# How is the correlation energy obtained from the density response, and what does it give for H⁻, Li⁺ and Be²⁺?

## Question

I am trying to derive the formula behind the random-phase approximation (RPA) for the correlation energy,

$$E_c=-\frac{1}{2\pi}\int_0^1 d\lambda\int_0^\infty d\omega\;\mathrm{Tr}\{v[\chi_\lambda(i\omega)-\chi_0(i\omega)]\}.$$

Three things escape me.

1. Correlation changes the kinetic energy too. Where is that change, if the trace contains just the Coulomb interaction $v$?
2. Why is $\chi_0$ subtracted, and how is the subtracted term related to exchange?
3. How do I get a number out of it? I would like to do the two-electron ions H⁻, Li⁺ and Be²⁺ in the $1/Z$ expansion and compare the full formula with the RPA.

## Answer

Problems 1 to 4 below derive the formula, Problem 5 checks it on a solvable model, and Problems 6 to 9 lead to the RPA and to your ions.

**Conventions.** I use Hartree atomic units. There are $N$ nonrelativistic electrons at zero temperature, with fixed nuclei and no magnetic field. The interaction is $v(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$, and the spin-summed density operator is $\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$. Kernels multiply like matrices, so that

$$\mathrm{Tr}(AB)=\iint d^3r\,d^3r'\,A(\mathbf r,\mathbf r')B(\mathbf r',\mathbf r).$$

Eigenfunctions are chosen real, and sums over states include the integral over the continuum.

The *adiabatic connection* is the family of Hamiltonians

$$\hat H_\lambda=\hat T+\int d^3r\,V_\lambda(\mathbf r)\,\hat n(\mathbf r)+\lambda\hat W,\qquad \hat W=\frac12\sum_{i\ne j}v(\mathbf r_i,\mathbf r_j),$$

with $\hat T$ the kinetic energy and $0\le\lambda\le1$. The physical system has $\lambda=1$, with $V_1$ the nuclear potential, ground-state energy $E$ and density $n(\mathbf r)$.

**Premises.**

- For each $\lambda$ there is a local potential $V_\lambda$ whose ground state $\Psi_\lambda$ has the same density $n$.
- $\Psi_\lambda$ is normalizable and nondegenerate, and both $\Psi_\lambda$ and $V_\lambda$ are differentiable in $\lambda$.
- At $\lambda=0$ the ground state is a closed-shell determinant $\Phi$, the Kohn–Sham determinant, with orbitals $\varphi_p$ and orbital energies $e_p$.

The correlation energy is defined as

$$E_c=E-\langle\Phi|\hat H_1|\Phi\rangle ,$$

so $E_c\le0$ by the variational principle.

### Problem 1. The coupling-constant integral

*Express $E_c$ through $W_\lambda=\langle\Psi_\lambda|\hat W|\Psi_\lambda\rangle$, and find the kinetic part of $E_c$.*

**Solution.** Let $E_\lambda$ be the ground-state energy of $\hat H_\lambda$. The Hellmann–Feynman theorem gives

$$\frac{dE_\lambda}{d\lambda}=W_\lambda+\int d^3r\,n\,\frac{\partial V_\lambda}{\partial\lambda}.$$

Since $n$ does not depend on $\lambda$, the last term is the derivative of $\int V_\lambda n$. With $T_\lambda=\langle\Psi_\lambda|\hat T|\Psi_\lambda\rangle$ we have $E_\lambda-\int V_\lambda n=T_\lambda+\lambda W_\lambda$, and therefore

$$\frac{d}{d\lambda}(T_\lambda+\lambda W_\lambda)=W_\lambda ,\qquad T_1+W_1=T_0+\int_0^1W_\lambda\,d\lambda .$$

The states $\Psi_1$ and $\Phi$ have the same density and hence the same energy in the nuclear potential. So $E_c=(T_1+W_1)-(T_0+W_0)$, or

$$E_c=\int_0^1(W_\lambda-W_0)\,d\lambda .\tag{1}$$

Its kinetic part is

$$T_c=T_1-T_0=\int_0^1W_\lambda\,d\lambda-W_1 .\tag{2}$$

This answers your first question. The kinetic correlation energy is the difference between the average of $W_\lambda$ along the path and its value at the end, so the $\lambda$ integral contains it.

### Problem 2. Interaction energy from density fluctuations

*Write $W_\lambda$ in terms of the equal-time correlation function*

$$S_\lambda(\mathbf r,\mathbf r')=\langle\Psi_\lambda|\hat n(\mathbf r)\hat n(\mathbf r')|\Psi_\lambda\rangle-n(\mathbf r)n(\mathbf r').$$

**Solution.** Separate the terms $i=j$ in the product of two density operators:

$$\hat n(\mathbf r)\hat n(\mathbf r')=\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i)\delta(\mathbf r'-\mathbf r_j)+\hat n(\mathbf r)\,\delta(\mathbf r-\mathbf r').$$

The sum over $i\ne j$, integrated against $v/2$, is $\hat W$. Taking the expectation value gives

$$W_\lambda=E_H+\frac12\iint d^3r\,d^3r'\;v\,\big[S_\lambda(\mathbf r,\mathbf r')-n(\mathbf r)\delta(\mathbf r-\mathbf r')\big],\tag{3}$$

where $E_H=\frac12\iint n(\mathbf r)\,v\,n(\mathbf r')$ is the Hartree energy.

The self-term $n\delta$ cancels an equal term inside $S_\lambda$. Taken separately, each is infinite when multiplied by the Coulomb kernel. To handle them one at a time, keep the states $\Psi_\lambda$ and replace the explicit $v$ in (3) by

$$v_\eta=\frac{1-e^{-|\mathbf r-\mathbf r'|/\eta}}{|\mathbf r-\mathbf r'|}.$$

The self-term then contributes $-N/(2\eta)$. As $\eta\to0$, $v_\eta$ increases monotonically to $v$, so the complete expression tends to $W_\lambda$ by monotone convergence. Traces with $v$ are understood as this limit from here on.

### Problem 3. The fluctuation–dissipation theorem

*Add a weak potential $\delta V(\mathbf r)e^{\omega t}$, with $\omega>0$, to $\hat H_\lambda$, starting from the ground state at $t\to-\infty$. Define the response at imaginary frequency by*

$$\delta n(\mathbf r,t)=e^{\omega t}\int d^3r'\,\chi_\lambda(\mathbf r,\mathbf r';i\omega)\,\delta V(\mathbf r').$$

*Find $\chi_\lambda$ and relate it to $S_\lambda$.*

**Solution.** Let $|m\rangle$ be the excited states of $\hat H_\lambda$, with excitation energies $\Omega_m>0$ and transition densities $\rho_m(\mathbf r)=\langle m|\hat n(\mathbf r)|\Psi_\lambda\rangle$. With the phase of the ground state factored out, the first-order amplitude of $|m\rangle$ obeys

$$i\dot c_m=\Omega_mc_m+e^{\omega t}\int\rho_m\,\delta V,\qquad\text{so}\qquad c_m=-\frac{e^{\omega t}\int\rho_m\,\delta V}{\Omega_m-i\omega}.$$

The density changes by $\delta n=2\sum_m\rho_m\,\mathrm{Re}\,c_m$. Hence

$$\chi_\lambda(\mathbf r,\mathbf r';i\omega)=-2\sum_m\frac{\Omega_m}{\Omega_m^2+\omega^2}\,\rho_m(\mathbf r)\rho_m(\mathbf r').\tag{4}$$

This kernel is real, symmetric and negative semidefinite.

Now insert a complete set of states between the two density operators in $S_\lambda$. The ground state cancels the product $n(\mathbf r)n(\mathbf r')$, which leaves $S_\lambda=\sum_m\rho_m(\mathbf r)\rho_m(\mathbf r')$. The same sum appears in (4) with frequency-dependent weights, and

$$\int_0^\infty\frac{\Omega\,d\omega}{\Omega^2+\omega^2}=\frac\pi2$$

for every $\Omega>0$. Integration over frequency therefore removes the excitation energies:

$$S_\lambda(\mathbf r,\mathbf r')=-\frac1\pi\int_0^\infty d\omega\,\chi_\lambda(\mathbf r,\mathbf r';i\omega).\tag{5}$$

This is the fluctuation–dissipation theorem at zero temperature.

### Problem 4. The formula, and the exchange term

*Combine these results, and identify the term with $\chi_0$.*

**Solution.** In (3) both $E_H$ and the self-term are fixed by the density, so they cancel between couplings $\lambda$ and $0$:

$$W_\lambda-W_0=\tfrac12\mathrm{Tr}\{v(S_\lambda-S_0)\}.$$

Insert (5) and then use (1):

$$\boxed{E_c=-\frac1{2\pi}\int_0^1d\lambda\int_0^\infty d\omega\;\mathrm{Tr}\{v[\chi_\lambda(i\omega)-\chi_0(i\omega)]\}}\tag{6}$$

This is the adiabatic-connection fluctuation–dissipation formula, valid under the three premises above. The fixed density was used to remove $V_\lambda$ in Problem 1, and again here to cancel the Hartree energy and the self-term.

At $\lambda=0$ the density operator moves one electron from an occupied orbital $i$ to an empty orbital $a$. With $\Delta_{ia}=e_a-e_i$ and a factor 2 for spin, (4) becomes

$$\chi_0(\mathbf r,\mathbf r';i\omega)=-4\sum_{ia}\frac{\Delta_{ia}}{\Delta_{ia}^2+\omega^2}\,\varphi_i(\mathbf r)\varphi_a(\mathbf r)\,\varphi_i(\mathbf r')\varphi_a(\mathbf r').\tag{7}$$

Define $\gamma(\mathbf r,\mathbf r')=\sum_i\varphi_i(\mathbf r)\varphi_i(\mathbf r')$, so that $n(\mathbf r)=2\gamma(\mathbf r,\mathbf r)$. By completeness, the corresponding sum over empty orbitals is $\delta(\mathbf r-\mathbf r')-\gamma$. Equation (5) then gives

$$S_0=2\gamma\,[\delta(\mathbf r-\mathbf r')-\gamma]=n\,\delta(\mathbf r-\mathbf r')-2\gamma^2 .$$

Putting this into (3) yields $W_0=E_H+E_x$, with

$$E_x=\lim_{\eta\to0}\left[-\frac1{2\pi}\int_0^\infty d\omega\,\mathrm{Tr}\{v_\eta\chi_0\}-\frac N{2\eta}\right]=-\iint d^3r\,d^3r'\,\frac{\gamma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}.\tag{8}$$

This answers your second question. The $\chi_0$ term together with the self-term is the Fock exchange energy of the Kohn–Sham orbitals. Subtracting $\chi_0$ in (6) removes exchange and the infinite self-term in one step.

### Problem 5. A check at finite coupling

*Two electrons occupy two equivalent sites, with hopping matrix element $-\tau$ ($\tau>0$) and interaction $v_{jk}=U\delta_{jk}$ ($U>0$). Evaluate (6) and compare with diagonalisation.*

**Solution.** Space integrals become sums over sites, and a doubly occupied site costs $\lambda U$. Symmetry puts one electron on average on each site for every $\lambda$, so $V_\lambda=0$.

There are three singlets: $|C\rangle$, with one electron on each site, and the even and odd combinations $|D_\pm\rangle$ of the two doubly occupied states. The odd state has energy $\lambda U$. In the basis $|D_+\rangle,|C\rangle$,

$$\hat H_\lambda=\begin{pmatrix}\lambda U&-2\tau\\-2\tau&0\end{pmatrix},\qquad E_\lambda=\frac{\lambda U-R_\lambda}{2},\qquad R_\lambda=\sqrt{\lambda^2U^2+16\tau^2}.$$

The weight of $|D_+\rangle$ in the ground state is $P_\lambda=\frac12(1-\lambda U/R_\lambda)$. The density fluctuation connects the ground state to $|D_-\rangle$, with transition density $\pm\sqrt{P_\lambda}$ on the two sites and excitation energy $\Omega_\lambda=(\lambda U+R_\lambda)/2$. From (4),

$$\mathrm{Tr}\{v\chi_\lambda\}=-\frac{4UP_\lambda\Omega_\lambda}{\Omega_\lambda^2+\omega^2}.$$

Formula (6) gives

$$E_c=U\int_0^1\left(P_\lambda-\tfrac12\right)d\lambda=-\frac{U^2}{2}\int_0^1\frac{\lambda\,d\lambda}{R_\lambda}=2\tau-\frac{R_1}{2}.$$

Directly, $E=(U-R_1)/2$ and $\langle\Phi|\hat H_1|\Phi\rangle=-2\tau+U/2$, whose difference is the same. For the assumed model parameters $\tau$ = 1 and $U$ = 4, both routes give $E_c$ = −0.8284.

The $\lambda$ integral in (6) averages $W_\lambda-W_0=U(P_\lambda-\frac12)$ along the adiabatic connection, and the figure shows this integrand for $\tau$ = 1 and $U$ = 4. It falls from zero to $W_1-W_0$ = −1.414 as double occupation is suppressed, and its mean value is $E_c$. By (2), the gap between the mean and the end value is the kinetic correlation energy, $T_c$ = 0.586.

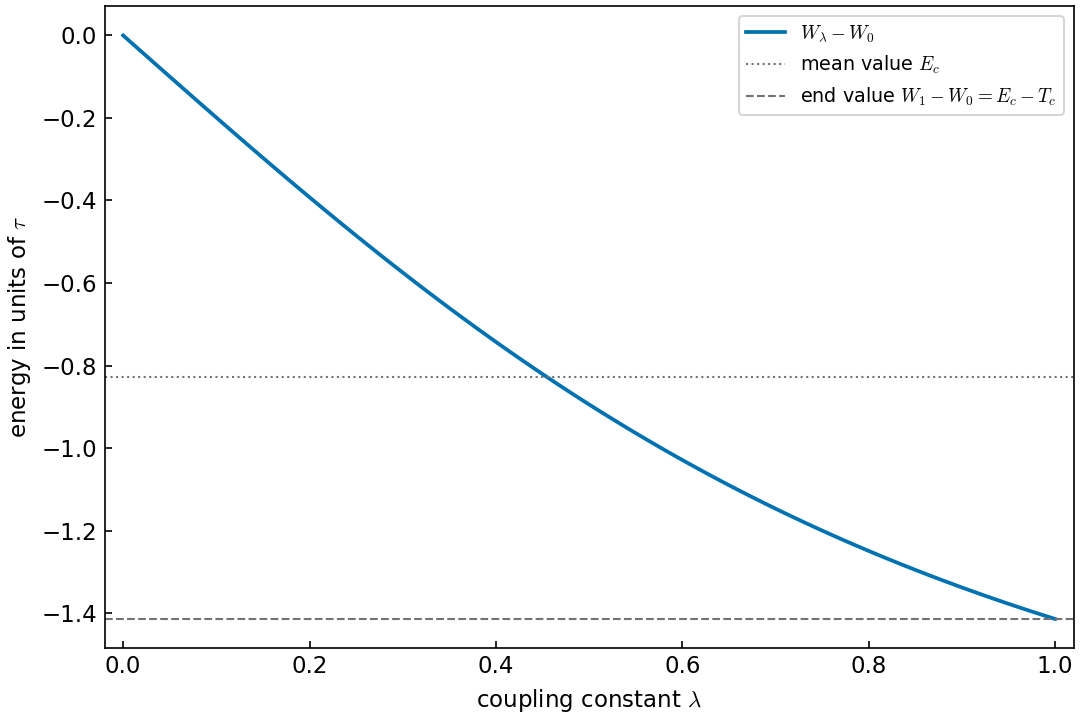

### Problem 6. The random-phase approximation

*The RPA replaces $\chi_\lambda$ by the solution of $\chi_\lambda=\chi_0+\lambda\chi_0v\chi_\lambda$, which describes independent electrons responding to the applied potential plus the induced Hartree potential. Do the $\lambda$ integral in (6).*

**Solution.** The kernel $v$ is positive and $\chi_0$ is negative semidefinite. The eigenvalues $x_k(\omega)$ of $v^{1/2}\chi_0v^{1/2}$ are therefore real and not positive. In terms of them,

$$\mathrm{Tr}\{v(\chi_\lambda-\chi_0)\}=\sum_k\left[\frac{x_k}{1-\lambda x_k}-x_k\right].$$

The denominators are at least 1, and $\int_0^1x\,d\lambda/(1-\lambda x)=-\ln(1-x)$. Thus

$$E_c^{\rm RPA}=\frac1{2\pi}\int_0^\infty d\omega\,\mathrm{Tr}\{\ln(1-v\chi_0)+v\chi_0\}.\tag{9}$$

Since $\ln(1-x)+x=-x^2/2+\dots$, its term of second order in $v$ is

$$E_c^{{\rm RPA}(2)}=-\frac1{4\pi}\int_0^\infty d\omega\,\mathrm{Tr}\{(v\chi_0)^2\}.\tag{10}$$

### Problem 7. Two electrons at second order

*For two electrons in a singlet, assume that the state can be expanded in $\lambda$. Find $\chi_\lambda$ to first order, and from it $E_c$ to second order in $v$.*

**Solution.** Let an orbital $\varphi(\mathbf r,t)$ start from the lowest stationary solution of the mean-field equation and evolve under it:

$$i\dot\varphi=\left[-\tfrac12\nabla^2+V_\lambda+\delta V e^{\omega t}+\lambda J\right]\varphi,\qquad J(\mathbf r,t)=\int d^3r'\,v\,|\varphi(\mathbf r',t)|^2 .$$

Let $Q=1-|\varphi\rangle\langle\varphi|$, and write $\varphi\varphi$ for the two-electron product. Splitting each electron's space into $\varphi$ and its complement gives

$$v\,\varphi\varphi=\big[J(\mathbf r_1)+J(\mathbf r_2)-\langle\varphi|J|\varphi\rangle\big]\varphi\varphi+Q_1Q_2\,v\,\varphi\varphi .$$

The mean-field equation accounts for the two terms in $J$, and the constant changes the overall phase. So $\varphi\varphi$ solves the two-electron Schrödinger equation up to the source $\lambda Q_1Q_2v\,\varphi\varphi$, in which both electrons are orthogonal to $\varphi$.

The first-order correction to the wavefunction has this same property. It has it in the initial ground state, and the zeroth-order evolution preserves it, because it acts on each electron with the unitary operator that also propagates $\varphi$. A one-body operator has no matrix element between such a correction and $\varphi\varphi$. Hence $n=2|\varphi|^2+O(\lambda^2)$, with or without $\delta V$.

Without $\delta V$, keeping the density fixed requires $V_\lambda+\lambda J=V_0+O(\lambda^2)$, up to a constant. The orbital therefore responds with the Kohn–Sham $\chi_0$. With $\delta V$, the mean field changes by $\delta J=\frac12v\,\delta n$, so the amplitude of the density change obeys $\delta n=\chi_0(\delta V+\frac\lambda2v\,\delta n)$ through first order. Iterating once,

$$\chi_\lambda=\chi_0+\frac\lambda2\,\chi_0v\chi_0+O(\lambda^2).\tag{11}$$

Each electron feels the induced field of the other one, which is half the induced Hartree field used in the RPA. Inserting (11) into (6), with $\int_0^1\lambda\,d\lambda=\frac12$, gives

$$E_c^{(2)}=-\frac1{8\pi}\int_0^\infty d\omega\,\mathrm{Tr}\{(v\chi_0)^2\}=\frac12E_c^{{\rm RPA}(2)}.\tag{12}$$

To do the frequency integral, call the occupied orbital $\varphi_0$ and define

$$\Delta_a=e_a-e_0,\qquad K_{ab}=\iint d^3r\,d^3r'\,\frac{\varphi_0(\mathbf r)\varphi_a(\mathbf r)\,\varphi_0(\mathbf r')\varphi_b(\mathbf r')}{|\mathbf r-\mathbf r'|}.$$

From (7),

$$\mathrm{Tr}\{(v\chi_0)^2\}=16\sum_{a,b\ne0}\frac{K_{ab}^2\,\Delta_a\Delta_b}{(\Delta_a^2+\omega^2)(\Delta_b^2+\omega^2)}.$$

Partial fractions give

$$\int_0^\infty\frac{\Delta_a\Delta_b\,d\omega}{(\Delta_a^2+\omega^2)(\Delta_b^2+\omega^2)}=\frac{\pi}{2(\Delta_a+\Delta_b)},$$

and so

$$E_c^{(2)}=-\sum_{a,b\ne0}\frac{K_{ab}^2}{\Delta_a+\Delta_b}.\tag{13}$$

At this order $W_\lambda-W_0=2\lambda E_c^{(2)}$. Equation (2) then gives $T_c=-E_c^{(2)}$: correlation raises the kinetic energy by $|E_c^{(2)}|$ and lowers the interaction energy by twice that amount.

### Problem 8. The ions at large Z

*Take $V_1=-Z/r$. Assume that the energy, the density and the Kohn–Sham quantities, after scaling lengths by $1/Z$, have expansions in $1/Z$. Find the leading term of $E_c$ and its place in the total energy.*

**Solution.** Measuring lengths in units of $1/Z$ turns the physical Hamiltonian into

$$\hat H_1=Z^2\left[h(1)+h(2)+\frac1Z\,\frac1{r_{12}}\right],\qquad h=-\frac12\nabla^2-\frac1r .$$

Along the adiabatic connection the scaled coupling is $\lambda/Z$. The term of order $k$ in $v$ thus carries the factor $Z^{2-k}$. In (13) this is visible as $K_{ab}\propto Z$ and $\Delta_a\propto Z^2$.

As $Z\to\infty$ the scaled Kohn–Sham orbitals become those of $h$, with $\varphi_0=e^{-r}/\sqrt\pi$. From here on, $K_{ab}$ and $\Delta_a$ denote these hydrogenic values, and $\varepsilon_c$ is the sum (13) formed with them. Then

$$E_c=\varepsilon_c+O(1/Z),\qquad E_c^{\rm RPA}=2\varepsilon_c+O(1/Z).\tag{14}$$

The potential of the charge distribution $\varphi_0^2$ and its mean value are

$$J(r)=\frac1r-\left(1+\frac1r\right)e^{-2r},\qquad K_{00}=\int_0^\infty4r^2e^{-2r}J\,dr=\frac58 .$$

By (8), the exchange energy is $E_x=-\frac58Z+O(1)$.

Rayleigh–Schrödinger perturbation theory in $1/Z$, now at fixed nuclear potential, gives the total energy

$$E=-Z^2+\tfrac58Z+\varepsilon_2+O(1/Z),\qquad\varepsilon_2=-\sum_{(a,b)\ne(0,0)}\frac{K_{ab}^2}{\Delta_a+\Delta_b}.$$

The terms with both electrons excited are $\varepsilon_c$. The rest have one electron excited:

$$\varepsilon_2=\varepsilon_s+\varepsilon_c,\qquad\varepsilon_s=-2\sum_{a\ne0}\frac{K_{a0}^2}{\Delta_a}.\tag{15}$$

By the definition of $E_c$, the constant $\varepsilon_s$ belongs to the energy of the Kohn–Sham determinant:

$$\langle\Phi|\hat H_1|\Phi\rangle=-Z^2+\tfrac58Z+\varepsilon_s+O(1/Z).\tag{16}$$

### Problem 9. Numbers for H⁻, Li⁺ and Be²⁺

*Evaluate $\varepsilon_c=\varepsilon_2-\varepsilon_s$, including the continuum, and tabulate the energies through order $Z^0$.*

**Solution, first step: $\varepsilon_s$.** Define $f(r)$ by $f\varphi_0=-\sum_{a\ne0}\varphi_aK_{a0}/\Delta_a$. Since $K_{a0}=\langle\varphi_a|J|\varphi_0\rangle$, it obeys

$$(h-e_0)f\varphi_0=-\frac{\nabla\cdot(\varphi_0^2\nabla f)}{2\varphi_0}=-\left(J-\tfrac58\right)\varphi_0 .$$

One radial integration, with $f$ regular at the origin, gives $\frac12r^2e^{-2r}f'=G(r)$, where

$$G(r)=\int_0^ry^2e^{-2y}\left[J(y)-\tfrac58\right]dy=\frac{(10r^2-6r-3)e^{-2r}+(8r^2+12r+3)e^{-4r}}{32}.$$

The sum $\sum_{a\ne0}K_{a0}^2/\Delta_a$ equals $\langle f\varphi_0|h-e_0|f\varphi_0\rangle$, which is $\frac12\int\varphi_0^2f'^2\,d^3r$ after integration by parts. Therefore

$$\varepsilon_s=-16\int_0^\infty\frac{G^2e^{2r}}{r^2}\,dr=-\frac{13}{432}-\frac9{32}\ln\frac43 ,$$

or -0.111003 hartree.

**Second step: $\varepsilon_2$.** Let $\Phi_0=\varphi_0\varphi_0$ and $\hat L=h(1)+h(2)-2e_0$. The operator $\hat L$ is nonnegative. Completing the square in its eigenbasis shows that $\varepsilon_2$ is the minimum over $\Xi$ of

$$\langle\Xi|\hat L|\Xi\rangle+2\left\langle\Xi\left|r_{12}^{-1}-\tfrac58\right|\Phi_0\right\rangle .$$

Take $\Xi=\sum_\mu c_\mu F_\mu\Phi_0$ with chosen functions $F_\mu$, and write $\langle\dots\rangle$ for the average with weight $\Phi_0^2$. Minimising over the $c_\mu$ gives an upper bound:

$$\varepsilon_2\le-b^{\mathsf T}A^{-1}b,\qquad A_{\mu\nu}=\frac12\sum_{i=1}^2\langle\nabla_iF_\mu\cdot\nabla_iF_\nu\rangle,\qquad b_\mu=\left\langle F_\mu\left(r_{12}^{-1}-\tfrac58\right)\right\rangle .\tag{17}$$

Use the Hylleraas coordinates $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$. For a function $X$ even in $t$,

$$\langle X\rangle=2\int_0^\infty ds\int_0^sdu\int_0^udt\;u(s^2-t^2)\,e^{-2s}X .$$

With subscripts $s,t,u$ for partial derivatives, the chain rule gives for two functions $F$ and $\tilde F$

$$\begin{aligned}\frac12\sum_i\nabla_iF\cdot\nabla_i\tilde F={}&F_s\tilde F_s+F_t\tilde F_t+F_u\tilde F_u\\&+\frac{s(u^2-t^2)(F_s\tilde F_u+F_u\tilde F_s)+t(s^2-u^2)(F_t\tilde F_u+F_u\tilde F_t)}{u(s^2-t^2)} .\end{aligned}$$

Choose the functions

$$F=s^m\,(t/s)^k\,(u/s)^l,\qquad 1\le m\le p,\qquad k+l\le p,$$

with integers $m$ and $k,l\ge0$, and with $k$ even because the spatial part of a singlet is symmetric. Every entry of $A$ and $b$ is then a combination of the integrals

$$2\int_0^\infty ds\int_0^sdu\int_0^udt\;s^jt^ku^l\,e^{-2s}=\frac{(j+k+l+2)!}{2^{\,j+k+l+2}\,(k+1)(k+l+2)} .$$

Each basis contains the previous one, so the bound cannot rise with $p$. Equations (15) and (17) give, in hartree:

| $p$ | functions | bound on $\varepsilon_2$ | bound on $\varepsilon_c$ |
|---|---|---|---|
| 2 | 8 | -0.15718 | -0.04617 |
| 3 | 18 | -0.15762 | -0.04661 |
| 4 | 36 | -0.15766 | -0.04666 |

I take the last row as the value of $\varepsilon_c$. By (14), the correlation energy of the series tends to −0.04666 hartree, or −1.27 eV, as $Z\to\infty$. The RPA tends to twice that value, −0.0933 hartree. The ratio $E_c/E_x$ has the leading term 0.0747$/Z$.

**Third step: the ions.** Cut the series after order $Z^0$. The energy $E_\Phi$ of the determinant is then given by (16), the total energy is $E=E_\Phi+\varepsilon_c$, and the RPA total energy with the same determinant is $E^{\rm RPA}=E_\Phi+2\varepsilon_c$. The one-electron ion has energy $-Z^2/2$, so removing one electron costs $I=-Z^2/2-E$. Without correlation it costs $I_\Phi=-Z^2/2-E_\Phi$. All entries are values of the truncated series, in hartree.

| ion | $Z$ | $E_\Phi$ | $E$ | $E^{\rm RPA}$ | $I_\Phi$ | $I$ |
|---|---|---|---|---|---|---|
| H⁻ | 1 | -0.4860 | -0.5327 | -0.5793 | -0.0140 | 0.0327 |
| Li⁺ | 3 | -7.2360 | -7.2827 | -7.3293 | 2.7360 | 2.7827 |
| Be²⁺ | 4 | -13.6110 | -13.6577 | -13.7043 | 5.6110 | 5.6577 |

At this order the correlation energy is the same for the three ions, and the RPA puts each total energy too low by $|\varepsilon_c|$ because it lacks the factor $\frac12$ in (11). Correlation supplies 1.7% of the removal energy of Li⁺ and 0.82% of that of Be²⁺. For H⁻ it decides the sign: $I_\Phi$ is negative, and adding the correlation energy from (6) brings the truncated energy below that of a hydrogen atom and a free electron.